\section*{Wick's theorem without a single determinant: the dipole sums of Be}

\subsection*{1. Conventions and the assumption}

Let $p,q,r,s$ label a finite set of orthonormal spin orbitals. Write $p^\dagger$ and $p$ for the creation and annihilation operators, with
\begin{equation}
pq^\dagger+q^\dagger p=\delta_{pq},\qquad pq+qp=0 .
\label{eq:car}
\end{equation}
A string is a product of such operators. A number-conserving operator has rank $m$, or is $m$-body, if its longest strings contain $m$ creators and $m$ annihilators. A hat marks a many-electron operator; the same letter without a hat is its one-particle matrix.

The assumption to be examined is this: \emph{the reference state is a single Slater determinant} $\Phi$, so that each occupation number $n_p$ is 0 or 1.

Under it, the operators $p$ with $n_p=0$ and $p^\dagger$ with $n_p=1$ give zero on $\Phi$. Call them quasiparticle annihilators, and their adjoints quasiparticle creators. The normal-ordered string $\{X\}$ is $X$ with all quasiparticle creators moved to the left, times the sign of the permutation. The contraction of two operators is the number $xy-\{xy\}=\langle\Phi|xy|\Phi\rangle$. The nonzero contractions are
\begin{equation}
\langle p^\dagger q\rangle=n_p\delta_{pq},\qquad
\langle q\,p^\dagger\rangle=(1-n_p)\delta_{pq}.
\label{eq:contr}
\end{equation}
A nonempty normal-ordered string ends in a quasiparticle annihilator or begins with a quasiparticle creator. Hence
\begin{equation}
\langle\Phi|\{X\}|\Phi\rangle=0 .
\label{eq:zero}
\end{equation}

\subsection*{2. The theorem and the commutators}

Write $\{X\}=\pm X_+X_-$ and $\{Y\}=\pm Y_+Y_-$, where $+$ marks the quasiparticle creators and $-$ the annihilators. In the product $\{X\}\{Y\}$ the block $X_-Y_+$ is out of order. Move each factor $x$ of $X_-$ through each factor $y$ of $Y_+$ with $xy=-yx+\langle xy\rangle$. Each step either exchanges the pair or replaces it by its contraction. No two factors of the same string are exchanged, so
\begin{equation}
\{X\}\{Y\}=\{XY\}+\sum\{XY\}_{\mathrm{contracted}} .
\label{eq:wick}
\end{equation}
The sum runs over all sets of one or more contractions, each joining an operator of $X$ to an operator of $Y$. A term carries the sign of the permutation that brings the contracted partners together.

Let $X$ contain $2m$ operators and $Y$ contain $2n$. Interchanging them inside the braces takes $4mn$ transpositions, so $\{XY\}=\{YX\}$. The uncontracted term cancels in the commutator, and each remaining term has lost at least two operators. The commutator of an $m$-body and an $n$-body operator therefore has rank at most $m+n-1$.

For $m=n=1$, Eqs.~\eqref{eq:contr} and \eqref{eq:wick} give
\begin{equation}
\begin{split}
\{p^\dagger q\}\{r^\dagger s\}={}&\{p^\dagger r^\dagger s\,q\}
+(1-n_q)\delta_{qr}\{p^\dagger s\}-n_p\delta_{ps}\{r^\dagger q\}\\
&+n_p(1-n_q)\delta_{ps}\delta_{qr}.
\end{split}
\label{eq:prod}
\end{equation}
Put $\hat A=\sum A_{pq}\{p^\dagger q\}$ and $\hat B=\sum B_{rs}\{r^\dagger s\}$, and let $\mathbf n$ be the diagonal matrix of the $n_p$. The one-body part of $\hat A\hat B$ has the matrix $A(1-\mathbf n)B-B\mathbf nA$. Subtracting the same expression with $A$ and $B$ interchanged leaves $AB-BA$. In the scalar part, $n_p(1-n_q)-n_q(1-n_p)=n_p-n_q$. Thus
\begin{equation}
[\hat A,\hat B]=\sum_{pq}[A,B]_{pq}\{p^\dagger q\}
+\sum_{pq}(n_p-n_q)A_{pq}B_{qp}.
\label{eq:comm}
\end{equation}
By Eq.~\eqref{eq:zero}, the scalar part of a product or commutator is its expectation value in $\Phi$.

\subsection*{3. Where the assumption enters}

The determinant was used twice: to define the braces by reordering, and to obtain Eq.~\eqref{eq:zero}. To separate the two uses, replace $\Phi$ by any normalised $N$-electron state $\Psi$. From here on $\langle\cdots\rangle$ is the expectation value in $\Psi$. Choose the natural orbitals, for which $\langle p^\dagger q\rangle=n_p\delta_{pq}$. Then
\begin{equation}
\|p\Psi\|^2=n_p,\qquad \|p^\dagger\Psi\|^2=1-n_p .
\label{eq:norms}
\end{equation}
So $0\le n_p\le1$. For a fractional $n_p$, neither $p$ nor $p^\dagger$ annihilates $\Psi$, and the division into quasiparticle creators and annihilators is lost.

Define the braces by subtraction instead:
\begin{equation}
\{p^\dagger q\}=p^\dagger q-n_p\delta_{pq},
\label{eq:def1}
\end{equation}
\begin{equation}
\begin{split}
\{p^\dagger r^\dagger s\,q\}={}&p^\dagger r^\dagger s\,q
-n_p\delta_{pq}\{r^\dagger s\}-n_r\delta_{rs}\{p^\dagger q\}\\
&+n_p\delta_{ps}\{r^\dagger q\}+n_r\delta_{rq}\{p^\dagger s\}\\
&-n_pn_r(\delta_{pq}\delta_{rs}-\delta_{ps}\delta_{rq}).
\end{split}
\label{eq:def2}
\end{equation}
For a determinant these relations follow from repeated use of Eq.~\eqref{eq:wick}, so the braces keep their earlier meaning there.

Equation~\eqref{eq:car} gives $p^\dagger q\,r^\dagger s=p^\dagger r^\dagger s\,q+\delta_{qr}\,p^\dagger s$. Insert this in the product of two strings \eqref{eq:def1}, and eliminate the bare strings with Eqs.~\eqref{eq:def1} and \eqref{eq:def2}. The terms in $\delta_{pq}$ and $\delta_{rs}$ cancel, and Eq.~\eqref{eq:prod} results. The condition $n_p^2=n_p$ is not needed. Equations~\eqref{eq:prod} and \eqref{eq:comm} are therefore operator identities for fractional occupations too.

The rank bound also survives. The empty state is a determinant, so the bound holds for strings ordered with respect to it, and subtracting contractions leaves the longest strings unchanged.

The assumption is thus needed in the second use, Eq.~\eqref{eq:zero}. The string \eqref{eq:def1} has zero expectation value by construction. The string \eqref{eq:def2} need not.

\subsection*{4. The correction}

The expectation value of Eq.~\eqref{eq:def2} is the two-body cumulant,
\begin{equation}
\lambda^{pr}_{qs}=\langle p^\dagger r^\dagger s\,q\rangle
-n_pn_r(\delta_{pq}\delta_{rs}-\delta_{ps}\delta_{rq}).
\label{eq:lambda}
\end{equation}
To restore Eq.~\eqref{eq:zero}, define $\{p^\dagger r^\dagger s\,q\}_\Psi=\{p^\dagger r^\dagger s\,q\}-\lambda^{pr}_{qs}$. Written with this string, Eq.~\eqref{eq:prod} gains the scalar $\lambda^{pr}_{qs}$: a contraction of four operators, two from each string. Hence
\begin{equation}
\langle\hat A\hat B\rangle=\sum_{pq}n_p(1-n_q)A_{pq}B_{qp}+C(A,B),
\label{eq:AB}
\end{equation}
\begin{equation}
C(A,B)=\sum_{pqrs}A_{pq}B_{rs}\,\lambda^{pr}_{qs}.
\label{eq:C}
\end{equation}
No expansion has been made. Four properties follow.

\paragraph{(a) The cumulant cancels in a one-body commutator.}
Exchanging both creators and both annihilators gives $\lambda^{pr}_{qs}=\lambda^{rp}_{sq}$. So $C(A,B)=C(B,A)$, and $\langle[\hat A,\hat B]\rangle$ is the scalar of Eq.~\eqref{eq:comm}, taken with the occupations of $\Psi$.

\paragraph{(b) It is confined to fractionally occupied orbitals.}
If $n_p=0$, then $p\Psi=0$ and both terms of Eq.~\eqref{eq:lambda} vanish. If $n_p=1$, then $p^\dagger\Psi=0$; anticommuting $p^\dagger$ to the right makes the first term equal to the second. Antisymmetry and complex conjugation extend the argument to the other three indices.

\paragraph{(c) It vanishes if and only if $\Psi$ is a determinant.}
Since $\sum_r r^\dagger r$ counts electrons, $\sum_r\langle p^\dagger r^\dagger r\,q\rangle=(N-1)n_p\delta_{pq}$. The subtracted term of Eq.~\eqref{eq:lambda} sums to $(Nn_p-n_p^2)\delta_{pq}$. Therefore
\begin{equation}
\sum_r\lambda^{pr}_{qr}=-n_p(1-n_p)\delta_{pq}.
\label{eq:trace}
\end{equation}
If $\lambda=0$, each $n_p$ is 0 or 1, and $\Psi$ is the determinant of the $N$ filled orbitals. The converse is (b). Keeping fractional occupations while dropping $\lambda$ is thus inconsistent: with $A=B=1$, Eq.~\eqref{eq:AB} would give the electron number the nonzero variance $\sum_p n_p(1-n_p)$.

\paragraph{(d) It is of first order in a double excitation.}
Let $i,j$ be filled and $a,b$ empty in $\Phi$, and take
\begin{equation}
\Psi=\Big(1+\frac14\sum_{ijab}t^{ab}_{ij}\,a^\dagger b^\dagger j\,i\Big)\Phi+O(t^2),
\end{equation}
with $t^{ab}_{ij}$ antisymmetric in each index pair. A one-body operator does not connect $\Phi$ to a double excitation, so the one-body density matrix changes at order $t^2$. A two-body operator does connect them: $\lambda^{ij}_{ab}=t^{ab}_{ij}+O(t^2)$, and $\lambda^{ab}_{ij}$ is its complex conjugate. The first correction to the determinant's value of a product is therefore
\begin{equation}
\delta\langle\hat A\hat B\rangle=\sum_{ijab}
\Big(A_{ia}B_{jb}\,t^{ab}_{ij}+A_{ai}B_{bj}\,t^{ab\,*}_{ij}\Big)+O(t^2).
\label{eq:first}
\end{equation}
By (a), the expectation value of the commutator has no term of first order in $t$.

\subsection*{5. Two dipole sums}

Use atomic units and the nonrelativistic Hamiltonian with a fixed point nucleus of charge $Z$. Write $\hat H=\hat H_0+\hat V$, where $\hat H_0$ holds the kinetic energy and nuclear attraction and $\hat V$ the electron repulsion. Let $\hat D$ be the sum of the electrons' coordinates $z$, and $\hat P$ the sum of their momenta $-i\partial_z$. The repulsion commutes with $\hat D$, so
\begin{equation}
[\hat H,\hat D]=[\hat H_0,\hat D]=-i\hat P .
\end{equation}
Let $\Psi$ be a bound eigenstate of $\hat H$, or of $\hat H_0$, with energy $E$ and definite parity. Then $\langle\hat D\rangle=0$. Summing over all eigenstates $K$ of the same Hamiltonian, continuum included, gives
\begin{equation}
S=2\sum_K(E_K-E)\,|\langle K|\hat D|\Psi\rangle|^2
=\langle[\hat D,[\hat H,\hat D]]\rangle=i\langle[\hat P,\hat D]\rangle ,
\label{eq:S}
\end{equation}
\begin{equation}
M=\sum_K|\langle K|\hat D|\Psi\rangle|^2=\langle\hat D^2\rangle .
\label{eq:M}
\end{equation}
The oscillator-strength sum $S$ is a one-body commutator. The unweighted sum $M$ is a product.

Now let the orbital set be complete. Suppose that finitely many $n_p$ are nonzero, and that $z\varphi_p$ and $\partial_z\varphi_p$ are square integrable for those orbitals $\varphi_p$. The scalar sums in Eqs.~\eqref{eq:comm} and \eqref{eq:AB} then converge by the Cauchy--Schwarz inequality, and $C$ is a finite sum by (b). Define
\begin{equation}
f_{pq}=i(P_{pq}D_{qp}-D_{pq}P_{qp})=-f_{qp}.
\end{equation}
Completeness and $i[P,D]=1$ give $\sum_qf_{pq}=1$. Equation~\eqref{eq:comm} yields
\begin{equation}
S=\sum_{p<q}(n_p-n_q)f_{pq}=\sum_pn_p\sum_qf_{pq}=N .
\label{eq:TRK}
\end{equation}
This is the Thomas--Reiche--Kuhn sum rule, obtained without assuming a determinant. For the product, Eq.~\eqref{eq:AB} and completeness yield
\begin{equation}
M=\sum_pn_p\,(z^2)_{pp}-\sum_{pq}n_pn_q|D_{pq}|^2+C(D,D).
\label{eq:Mgen}
\end{equation}

\subsection*{6. A two-configuration model of Be}

Take $N=4$ and $Z=4$. Assume hydrogenic orbitals of the bare nuclear charge, and fix the state by degenerate perturbation theory in $\hat V$ within the lowest level of $\hat H_0$. All numbers below belong to this model.

The orbital energies are $\varepsilon_{1s}=-Z^2/2$ and $\varepsilon_{2s}=\varepsilon_{2p}=-Z^2/8$. With $\rho$ equal to $Z$ times the radius, the radial functions, normalised with weight $\rho^2$, are
\begin{equation}
R_{1s}=2e^{-\rho},\qquad
R_{2s}=\frac{(2-\rho)\,e^{-\rho/2}}{2\sqrt2},\qquad
R_{2p}=\frac{\rho\,e^{-\rho/2}}{2\sqrt6}.
\end{equation}
The lowest level has a filled $1s$ shell and two valence electrons in $2s$ or $2p$. It contains two ${}^1S$ states: the determinant $\Phi_s$ of $1s^22s^2$, and the state $\Phi_p$ of $1s^22p^2$. Put $\Psi=\cos\theta\,\Phi_s-\sin\theta\,\Phi_p$. With real orbitals $2p_x,2p_y,2p_z$, its valence electrons form a spin singlet with the spatial function
\begin{equation}
\psi(1,2)=\cos\theta\,\varphi_{2s}(1)\varphi_{2s}(2)
-\frac{\sin\theta}{\sqrt3}\sum_{k=x,y,z}\varphi_{2p_k}(1)\varphi_{2p_k}(2).
\label{eq:pair}
\end{equation}
For each $\theta$, $\Psi$ is an eigenstate of $\hat H_0$, so Section 5 applies with that Hamiltonian. The occupations per spin orbital are
\begin{equation}
n_{1s}=1,\qquad n_{2s}=\cos^2\theta,\qquad n_{2p}=\tfrac13\sin^2\theta .
\label{eq:occ}
\end{equation}

To find $\theta$, expand the repulsion in Legendre polynomials $P_L(\cos\omega)$, where $\omega$ is the angle between two electrons. The radial factors are the Slater integrals
\begin{equation}
Z\int_0^\infty\!\!\int_0^\infty u(\rho_1)\,v(\rho_2)\,
\frac{\rho_<^L}{\rho_>^{L+1}}\,\rho_1^2\rho_2^2\,d\rho_1\,d\rho_2 ,
\end{equation}
with $\rho_<$ and $\rho_>$ the smaller and larger radius. The choice $u=R_\alpha^2$, $v=R_\beta^2$ defines $F^L(\alpha,\beta)$, and $u=v=R_\alpha R_\beta$ defines $G^L(\alpha,\beta)$. Their values in hartree, divided by $Z$, are:
\begin{center}
\begin{tabular}{lclc}
\hline
$F^0(1s,2s)$ & 0.20988 & $G^0(1s,2s)$ & 0.02195\\
$F^0(1s,2p)$ & 0.24280 & $G^1(1s,2p)$ & 0.05121\\
$F^0(2s,2s)$ & 0.15039 & $G^1(2s,2p)$ & 0.08789\\
$F^0(2p,2p)$ & 0.18164 & $F^2(2p,2p)$ & 0.08789\\
\hline
\end{tabular}
\end{center}

A valence electron of angular momentum $l$ interacts with the filled $1s$ shell through $2F^0-G^l/(2l+1)$. The normalised angular factors of the valence pairs in $\Phi_s$ and $\Phi_p$ are $1$ and $\sqrt3\cos\omega$. The spherical average of $3\cos^2\omega\,P_2$ is $2/5$, and that of $\sqrt3\cos\omega\,P_1$ is $1/\sqrt3$. So the coupling $W=\langle\Phi_s|\hat V|\Phi_p\rangle$ and the difference $\Delta=\langle\Phi_p|\hat V|\Phi_p\rangle-\langle\Phi_s|\hat V|\Phi_s\rangle$ are
\begin{equation}
W=\frac{G^1(2s,2p)}{\sqrt3},
\end{equation}
\begin{equation}
\begin{split}
\Delta={}&4F^0(1s,2p)-\tfrac23G^1(1s,2p)+F^0(2p,2p)+\tfrac25F^2(2p,2p)\\
&-4F^0(1s,2s)+2G^0(1s,2s)-F^0(2s,2s).
\end{split}
\end{equation}
Numerically, $W=0.05074\,Z$ and $\Delta=0.2078\,Z$ hartree. The lower eigenvector of the $2\times2$ matrix of $\hat V$ has
\begin{equation}
\tan2\theta=\frac{2W}{\Delta},\qquad \theta=0.227\ \text{rad}.
\end{equation}
The charge $Z$ cancels in this ratio. The weight of $\Phi_p$ is $\sin^2\theta=0.0507$, so $n_{2s}=0.949$ and $n_{2p}=0.0169$.

\subsection*{7. Size of the correction in the product}

Among the occupied orbitals, $z$ connects $1s$ and $2s$ to $2p_z$ of the same spin. Write the two matrix elements as $d_1/Z$ and $d_2/Z$:
\begin{equation}
\begin{split}
d_1&=\frac1{\sqrt3}\int_0^\infty R_{1s}R_{2p}\,\rho^3\,d\rho=0.7449,\\
d_2&=\frac1{\sqrt3}\int_0^\infty R_{2s}R_{2p}\,\rho^3\,d\rho=-3 .
\end{split}
\end{equation}
The mean values of $\rho^2$ in $1s$, $2s$ and $2p$ are 3, 42 and 30. Each subshell is spherically occupied, so $z^2$ averages to a third of the squared radius. The first two terms of Eq.~\eqref{eq:Mgen} follow from
\begin{equation}
Z^2\sum_pn_p(z^2)_{pp}=2+28\cos^2\theta+20\sin^2\theta=30-8\sin^2\theta ,
\end{equation}
\begin{equation}
Z^2\sum_{pq}n_pn_q|D_{pq}|^2=4n_{2p}\big(d_1^2+n_{2s}d_2^2\big)
=\tfrac43d_1^2\sin^2\theta+3\sin^22\theta .
\end{equation}
The factor 4 counts two spins and two orders of the indices. The determinant, $\theta=0$, gives $M_0=30/Z^2$. Fractional occupations add
\begin{equation}
\delta M_{\mathrm{occ}}=-\frac1{Z^2}
\Big[\big(8+\tfrac43d_1^2\big)\sin^2\theta+3\sin^22\theta\Big].
\label{eq:docc}
\end{equation}

By (b), the cumulant sum runs over valence indices. The first term of Eq.~\eqref{eq:lambda} contributes $\langle\psi|2z_1z_2|\psi\rangle$. By parity, this comes from the cross term between $2s^2$ and $2p_z^2$ in Eq.~\eqref{eq:pair}. In the subtracted term, the direct part vanishes because $D_{pp}=0$, and the exchange part remains. Thus
\begin{equation}
\begin{split}
Z^2C(D,D)&=-\frac4{\sqrt3}\,d_2^2\sin\theta\cos\theta+4n_{2s}n_{2p}d_2^2\\
&=-6\sqrt3\,\sin2\theta+3\sin^22\theta .
\end{split}
\label{eq:CBe}
\end{equation}
Adding the three parts,
\begin{equation}
M=\frac1{Z^2}\Big[30-6\sqrt3\,\sin2\theta-\big(8+\tfrac43d_1^2\big)\sin^2\theta\Big].
\label{eq:MBe}
\end{equation}
The term linear in $\theta$ is the first correction:
\begin{equation}
\delta M^{(1)}=-\frac{12\sqrt3}{Z^2}\,\theta ,\qquad
\frac{\delta M^{(1)}}{M_0}=-\frac{2\sqrt3}{5}\,\theta .
\label{eq:M1}
\end{equation}
Equation~\eqref{eq:first} gives the same. The amplitude for $2s^2\to2p_z^2$ is $t=-\theta/\sqrt3$, and two spin assignments with their conjugates make $4t\,d_2^2/Z^2$. The sign is negative because $W>0$ makes $\theta>0$, so that $\langle\psi|z_1z_2|\psi\rangle<0$: the displacements of the two valence electrons partly cancel in the total dipole.

For Be, with $a_0$ the Bohr radius:
\begin{center}
\begin{tabular}{lrr}
\hline
 & value in $a_0^2$ & per cent of $M_0$\\
\hline
determinant, $M_0$ & $1.8750$ & \\
occupations, $\delta M_{\mathrm{occ}}$ & $-0.0638$ & $-3.4$\\
cumulant, $C(D,D)$ & $-0.2489$ & $-13.3$\\
total, $M$ & $1.5623$ & $83.3$\\
\hline
first correction, $\delta M^{(1)}$ & $-0.2950$ & $-15.7$\\
remainder, $M-M_0-\delta M^{(1)}$ & $-0.0177$ & $-0.9$\\
\hline
\end{tabular}
\end{center}
A configuration of weight 5.1\,\% lowers $M$ by 16.7\,\%, because it enters through its amplitude. All higher orders together are less than a tenth of the first correction. Using the fractional occupations without $\lambda$ would recover 20\,\% of the change.

The full $M$ falls linearly from $M_0$ as $\theta$ grows from zero, whereas $M_0+\delta M_{\mathrm{occ}}$, which omits the cumulant, starts with zero slope. Both are plotted for $Z=4$ with $\theta$ treated as a free parameter, together with the first-order line $M_0+\delta M^{(1)}$. At the angle fixed by the repulsion, $\theta=0.227$ rad, this line lies only $0.0177\,a_0^2$ above the full result, while the curve without the cumulant lies $0.2489\,a_0^2$ above it.

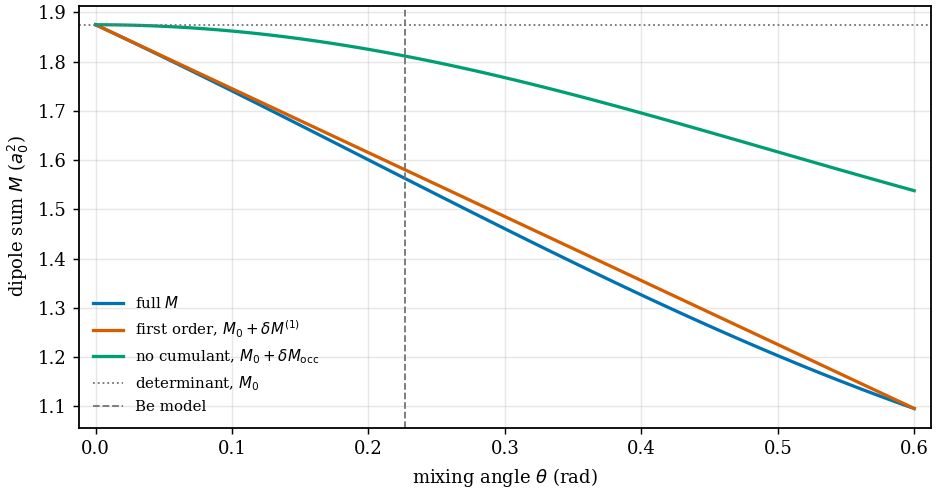

The cumulant term belongs to a single transition. Let $K_0$ be the $1s^22s2p$ ${}^1P$ state whose valence function is the normalised symmetric product of $\varphi_{2s}$ and $\varphi_{2p_z}$. Applying $z_1+z_2$ to Eq.~\eqref{eq:pair} gives
\begin{equation}
|\langle K_0|\hat D|\Psi\rangle|^2
=\frac{2d_2^2}{Z^2}\Big(\cos\theta-\frac{\sin\theta}{\sqrt3}\Big)^2 .
\label{eq:line}
\end{equation}
This equals the $2s$--$2p$ part of the first sum in Eq.~\eqref{eq:AB}, namely $2d_2^2[n_{2s}(1-n_{2p})+n_{2p}(1-n_{2s})]/Z^2$, plus the whole of $C(D,D)$. It falls from $1.125\,a_0^2$ for the determinant to $0.802\,a_0^2$, a loss of 28.7\,\%.

\subsection*{8. Size of the correction in the commutator}

By (a), $S$ has no cumulant term. The occupations redistribute it among the orbital pairs of Eq.~\eqref{eq:TRK}. For two hydrogenic eigenfunctions, $P_{pq}=i(\varepsilon_p-\varepsilon_q)D_{pq}$, so
\begin{equation}
f_{pq}=2(\varepsilon_q-\varepsilon_p)|D_{pq}|^2 .
\end{equation}
The degenerate pair $2s$, $2p_z$ has $f_{pq}=0$. The pair $1s$, $2p_z$ has $f=\tfrac34d_1^2=0.4162$.

Call the orbitals orthogonal to $1s$, $2s$ and $2p$ outer; they are empty. Since $\sum_qf_{pq}=1$, the sum over outer $q$ is $1-f$ for $p=1s$. It is 1 for $2s$, $2p_x$ and $2p_y$, and $1+f$ for $2p_z$. Weighting with Eq.~\eqref{eq:occ} and counting both spins gives:
\begin{center}
\begin{tabular}{llcc}
\hline
pairs & contribution to $S$ & determinant & mixed state\\
\hline
$1s$, $2p$ & $2f(1-\tfrac13\sin^2\theta)$ & 0.8324 & 0.8183\\
$1s$, outer & $2(1-f)$ & 1.1676 & 1.1676\\
$2s$, outer & $2\cos^2\theta$ & 2 & 1.8986\\
$2p$, outer & $2\sin^2\theta\,(1+\tfrac13f)$ & 0 & 0.1155\\
\hline
sum & $N$ & 4 & 4\\
\hline
\end{tabular}
\end{center}
Each change is of order $\theta^2$. Partial filling of $2p$ blocks 0.0141 of the $1s$--$2p$ strength, and depletion of $2s$ removes 0.101. Transitions out of $2p$ supply the sum of the two, 0.115.

Dropping the single-determinant assumption thus leaves the sum rule $S=4$ unchanged, while it lowers $M$ at first order in $\theta$. The first statement rests on the anticommutation relations, a complete orbital set and a potential that commutes with $\hat D$. The size of the second rests also on the hydrogenic two-configuration state \eqref{eq:pair}. Since $\theta$ and $M/M_0$ contain no $Z$, the same reduction of 16.7\,\% holds in this model for each ion isoelectronic with Be.